# Storage time of a p⁺n diode: limits, crossovers and lifetime extraction

## Model and conventions

A p⁺n diode carries a steady forward current $I_F$. At $t=0$ the circuit reverses the current and holds it at the constant magnitude $I_R$. The storage time $t_s$ is the time from the reversal until the junction voltage reaches zero. Both $I_F$ and $I_R$ are positive numbers.

The premises are:

- The n region is neutral, field-free and in low injection, with constant hole diffusion coefficient $D$ and lifetime $\tau$.
- Holes carry the whole junction current at the depletion edge $x=0$, which stays fixed. Charging of the depletion layer and recombination inside it are left out.
- The n region is long: it extends to $x\to\infty$, where the excess hole density $p$ vanishes. A finite width is treated further below.

With junction area $A$ and elementary charge $q$, the excess density obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial^2 p}{\partial x^2}-\frac{p}{\tau},\qquad I=-qAD\left.\frac{\partial p}{\partial x}\right|_{x=0}.$$

By the junction law for Boltzmann statistics, $p(0,t)$ is proportional to $e^{qV/k_BT}-1$. Zero junction voltage therefore means zero excess density at the edge.

## Dimensional analysis

Measure length in $L=\sqrt{D\tau}$, time in $\tau$ and density in $I_FL/(qAD)$:

$$\xi=\frac{x}{L},\qquad \theta=\frac{t}{\tau},\qquad P=\frac{qAD}{I_FL}\,p,\qquad \rho=\frac{I_F}{I_R}.$$

The problem becomes

$$P_\theta=P_{\xi\xi}-P,\qquad P(\xi,0)=e^{-\xi},\qquad -P_\xi(0,\theta)=-\frac1\rho\quad(\theta>0).$$

One parameter is left, so

$$t_s=\tau\,s(\rho).$$

Area and diffusion coefficient drop out. Scaling both currents by the same factor leaves $t_s$ unchanged, and doubling $\tau$ at fixed currents doubles $t_s$.

## The storage condition

The reversal changes the scaled flux from $1$ to $-1/\rho$, a step of size $1+1/\rho$. By linearity,

$$P=e^{-\xi}-\left(1+\frac1\rho\right)U(\xi,\theta),$$

where $U$ starts from zero and has unit flux $-U_\xi(0,\theta)=1$. The solution is

$$U=\frac12\left[e^{-\xi}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\theta}-\sqrt\theta\right)-e^{\xi}\operatorname{erfc}\!\left(\frac{\xi}{2\sqrt\theta}+\sqrt\theta\right)\right].$$

At the edge $U(0,\theta)=\operatorname{erf}\sqrt\theta$. Setting $P(0,s)=0$ gives

$$\boxed{\operatorname{erf}\sqrt{\frac{t_s}{\tau}}=\frac{I_F}{I_F+I_R}=\frac{\rho}{1+\rho}\equiv y}$$

Since the error function increases steadily, there is one such time. At equal currents, $t_s/\tau=$ 0.227.

## Strong reverse drive: small $I_F/I_R$

For small $s$, expand the error function:

$$y=\frac{2}{\sqrt\pi}\left(\sqrt s-\frac{s^{3/2}}{3}+\dots\right).$$

Inverting term by term gives $\sqrt s=\frac{\sqrt\pi}{2}\left(y+\frac{\pi}{12}y^3+\dots\right)$, and hence

$$s=\frac\pi4y^2\left(1+\frac\pi6y^2+\dots\right).$$

Inserting $y=\rho/(1+\rho)$,

$$s=\frac\pi4\rho^2\left[1-2\rho+\left(3+\frac\pi6\right)\rho^2+\dots\right].$$

The leading law is $t_s\to\frac\pi4\tau(I_F/I_R)^2$. The two corrections have different origins:

- The term $-2\rho$ arises because the current step is $I_F+I_R$, not $I_R$.
- The term $\frac\pi6y^2$ comes from the decay factor $e^{-\sigma}$ in the response to the current step. To see this, write $\operatorname{erf}\sqrt s=\int_0^s e^{-\sigma}(\pi\sigma)^{-1/2}d\sigma$; without this factor the integral is $2\sqrt{s/\pi}$, and the correction disappears.

The variable $y$ absorbs the first correction. At $\rho=$ 0.1 the pure quadratic law in $\rho$ lies 20.5 % above the solution of the storage condition. The two-term form in $y$ lies 2.4 % below it at $\rho=1$.

## Weak reverse drive: large $I_F/I_R$

Write the condition as $\operatorname{erfc}\sqrt s=1/(1+\rho)$ and define $\Lambda=\ln(1+\rho)$. The large-argument form

$$\operatorname{erfc}\sqrt s=\frac{e^{-s}}{\sqrt{\pi s}}\left(1-\frac1{2s}+\dots\right)$$

turns the condition into

$$s=\Lambda-\frac12\ln(\pi s)-\frac1{2s}+\dots$$

Put $\ell=\ln(\pi\Lambda)$. The first iteration is $s\approx\Lambda-\ell/2$. Inserting it in the logarithm gives $\ln(\pi s)\approx\ell-\ell/(2\Lambda)$, so that

$$s=\Lambda-\frac{\ell}{2}+\frac{\ell-2}{4\Lambda}+\dots$$

At $\rho=$ 10 this form gives 1.39, against 1.43 from the storage condition.

The leading term is the charge-control law. Integrating the diffusion equation over the n region gives, for the stored charge $m$ in units of $I_F\tau$,

$$\frac{dm}{d\theta}=-m-\frac1\rho,\qquad m=\left(1+\frac1\rho\right)e^{-\theta}-\frac1\rho.$$

This charge vanishes at $\theta=\Lambda$. The junction voltage reaches zero earlier, while charge remains deeper in the n region.

The remaining fraction at $t_s$ is

$$m_s=\frac{(1+\rho)e^{-s}-1}{\rho}.$$

For small $\rho$ it tends to $1-\frac\pi4\rho$: nearly all the charge is still present when the junction voltage vanishes. For large $\rho$ it falls as $\sqrt{\pi\Lambda}/\rho$.

## Slopes and crossovers

Two slopes matter for a lifetime measurement. The first is that of $t_s/\tau$ against $\Lambda$. Differentiating $\Lambda=-\ln\operatorname{erfc}\sqrt s$ gives

$$g\equiv\frac{ds}{d\Lambda}=\sqrt{\pi s}\,e^s\operatorname{erfc}\sqrt s=\int_0^\infty e^{-v-v^2/(4s)}\,dv.$$

The integral shows that $g$ rises steadily with $s$, from 0 towards 1. A plot of $t_s$ against $\ln(1+I_F/I_R)$ thus has local slope $g\tau<\tau$. Since $s=0$ at $\Lambda=0$, it also follows that $s<\Lambda$.

The second is the logarithmic slope

$$n\equiv\frac{d\ln s}{d\ln\rho}=\frac{\rho}{1+\rho}\,\frac gs.$$

Locally, $t_s$ varies as $I_F^{\,n}$ at fixed $I_R$ and as $I_R^{-n}$ at fixed $I_F$. The limits are $n=2-2\rho+\dots$ for small $\rho$ and $n\to1/\Lambda$ for large $\rho$.

These results locate four crossovers:

| Criterion | $I_F/I_R$ |
|---|---|
| Correction $\frac\pi6y^2$ reaches 1/10 | 0.776 |
| Logarithmic slope $n=1$ | 1.58 |
| Storage time equals lifetime, $\rho=\operatorname{erf}(1)/\operatorname{erfc}(1)$ | 5.36 |
| Leading deficit $\ell/(2\Lambda)$ of the charge-control law has fallen to 1/10 | 1.2 × 10⁹ |

The last entry is the upper root of $\ln(\pi\Lambda)=\Lambda/5$. The approach to the charge-control law is logarithmic in the current ratio, which puts this crossover far above the other three.

The scaled storage time $t_s/\tau$ of the long region is plotted against $I_F/I_R$ on logarithmic axes, together with the two-term form in $y$ and the charge-control law. The two-term form follows the storage condition at small ratios and levels off at large ones, while the charge-control law stays above it throughout, with a relative gap that narrows as the ratio grows. The vertical line at $I_F/I_R=$ 1.58 marks where the logarithmic slope of the storage condition passes through 1.

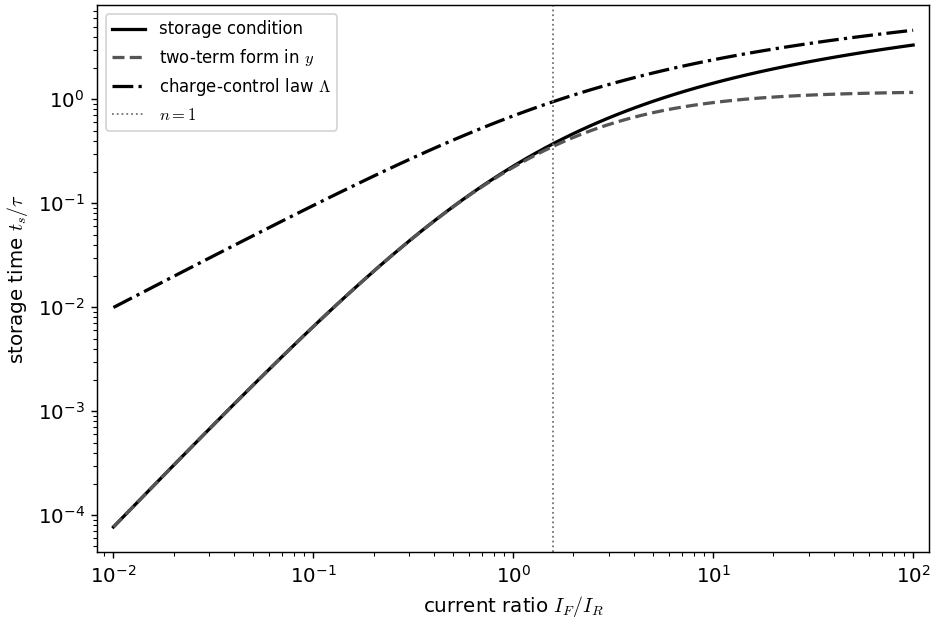

## Width of the n region

Let an ohmic contact hold $p=0$ at $x=W$, and define $w=W/L$. The steady edge density becomes $P(0)=\tanh w$. A unit pulse of holes injected at the edge produces there the density

$$K_w(\theta)=\frac{e^{-\theta}}{\sqrt{\pi\theta}}\left[1+2\sum_{k=1}^{\infty}(-1)^ke^{-k^2w^2/\theta}\right]=\frac2w\sum_{k=0}^{\infty}e^{-(1+\kappa_k^2)\theta},$$

with $\kappa_k=(k+\frac12)\pi/w$. The first form sums image sources of alternating sign at distances $2kw$; the second sums the diffusion modes. The storage condition is now

$$\int_0^sK_w\,d\theta=y\tanh w.$$

**Wide region.** Hold $\rho$ fixed and let $w$ grow. The image terms are of order $e^{-w^2/s}$, a smaller exponential than the change $\tanh w-1\approx-2e^{-2w}$. Dividing $-2ye^{-2w}$ by $K_\infty(s)=e^{-s}/\sqrt{\pi s}$ gives

$$\delta s\approx-2\rho\,g\,e^{-2w}.$$

The contact lowers the initial edge density and shortens the storage time.

**Thin region.** The total response $\int_0^\infty K_w\,d\theta$ equals $\tanh w$, so the condition can also be written

$$\frac2w\sum_{k=0}^{\infty}\frac{e^{-(1+\kappa_k^2)s}}{1+\kappa_k^2}=\frac{\tanh w}{1+\rho}.$$

For $w\ll1$, $1+\kappa_k^2$ tends to $\kappa_k^2$ and $\tanh w$ to $w$. With $z=Dt_s/W^2$ this leaves

$$\sum_{k=0}^{\infty}\frac{2\,e^{-(k+1/2)^2\pi^2z}}{(k+\frac12)^2\pi^2}=\frac1{1+\rho}.$$

The storage time is $(W^2/D)\,z(\rho)$, and the lifetime has dropped out. The limits are $z\to\frac\pi4\rho^2$ for small $\rho$, and $z\to\frac4{\pi^2}\ln\frac{8(1+\rho)}{\pi^2}$ for large $\rho$, where the slowest mode remains.

Equating the thin and long results, $w^2z=s$, puts the width crossover at $w=\sqrt{s/z}$. This is 1 in the limit of small $\rho$, 1.08 at $\rho=1$ and 1.27 at $\rho=$ 10.

**Order of limits.** At fixed $w$ and $\rho\to\infty$, the slowest mode alone gives

$$s\to\frac{1}{1+\kappa_0^2}\ln\frac{2(1+\rho)}{w(1+\kappa_0^2)\tanh w},\qquad \kappa_0=\frac{\pi}{2w}.$$

The slope of $s$ against $\Lambda$ then tends to $1/(1+\pi^2/4w^2)$. It tends to 1 if the width is made infinite first.

The long and thin scalings compare as follows, each exponent taken with the other quantities fixed:

| Exponent of $t_s$ in | Long region | Thin region |
|---|---|---|
| $\tau$ | 1 | 0 |
| $D$ | 0 | −1 |
| $W$ | 0 | 2 |
| $I_F$, for $I_F\ll I_R$ | 2 | 2 |
| $I_R$, for $I_F\ll I_R$ | −2 | −2 |

## Numbers for a model silicon diode

Take a model silicon p⁺n diode with an assumed lifetime of 1000 ns, an assumed hole diffusion coefficient of 12 cm²/s and an assumed n-region width of 150 µm. Then $L=$ 34.6 µm and $w=$ 4.33. The forward current is 10 mA, and $I_R$ is varied. The table uses the long-region result.

| $I_F/I_R$ | $I_R$ (mA) | $t_s/\tau$ | $t_s$ (ns) | $n$ | $g$ | $m_s$ |
|---|---|---|---|---|---|---|
| 0.1 | 100 | 0.00652 | 6.52 | 1.83 | 0.131 | 0.929 |
| 0.3 | 33.3 | 0.0430 | 43.0 | 1.58 | 0.295 | 0.817 |
| 1 | 10.0 | 0.227 | 227 | 1.17 | 0.531 | 0.593 |
| 3 | 3.33 | 0.662 | 662 | 0.792 | 0.699 | 0.355 |
| 10 | 1.00 | 1.43 | 1430 | 0.512 | 0.804 | 0.163 |

At the largest ratio, the finite-width formula changes $t_s$ by −2.79 ns, which is less than one percent of $t_s$. The long-region result therefore serves for this model diode across the table.

### From storage time to lifetime

The lifetime follows from $\tau=t_s/s(\rho)$. Small errors propagate as

$$\frac{\delta\tau}{\tau}=\frac{\delta t_s}{t_s}-n\,\frac{\delta\rho}{\rho}.$$

A current ratio read 2 % too high makes the inferred lifetime 3.65 % too low at $\rho=$ 0.1, but 1.02 % too low at $\rho=$ 10. The larger ratio gives both the longer storage time and the weaker sensitivity to the currents.

Suppose a long diode that meets the premises gives a reading of 250 ns at equal currents. The storage condition yields $\tau=$ 1100 ns. The charge-control law $t_s=\tau\Lambda$ would yield 361 ns from the same reading.

A straight line through the last two rows of the table, plotted against $\Lambda$, has slope 0.759 $\tau$. Reading that slope as the lifetime underestimates it. Inverting the error function at each ratio removes this bias within the stated premises, and agreement of the lifetimes from several ratios tests the function $s(\rho)$.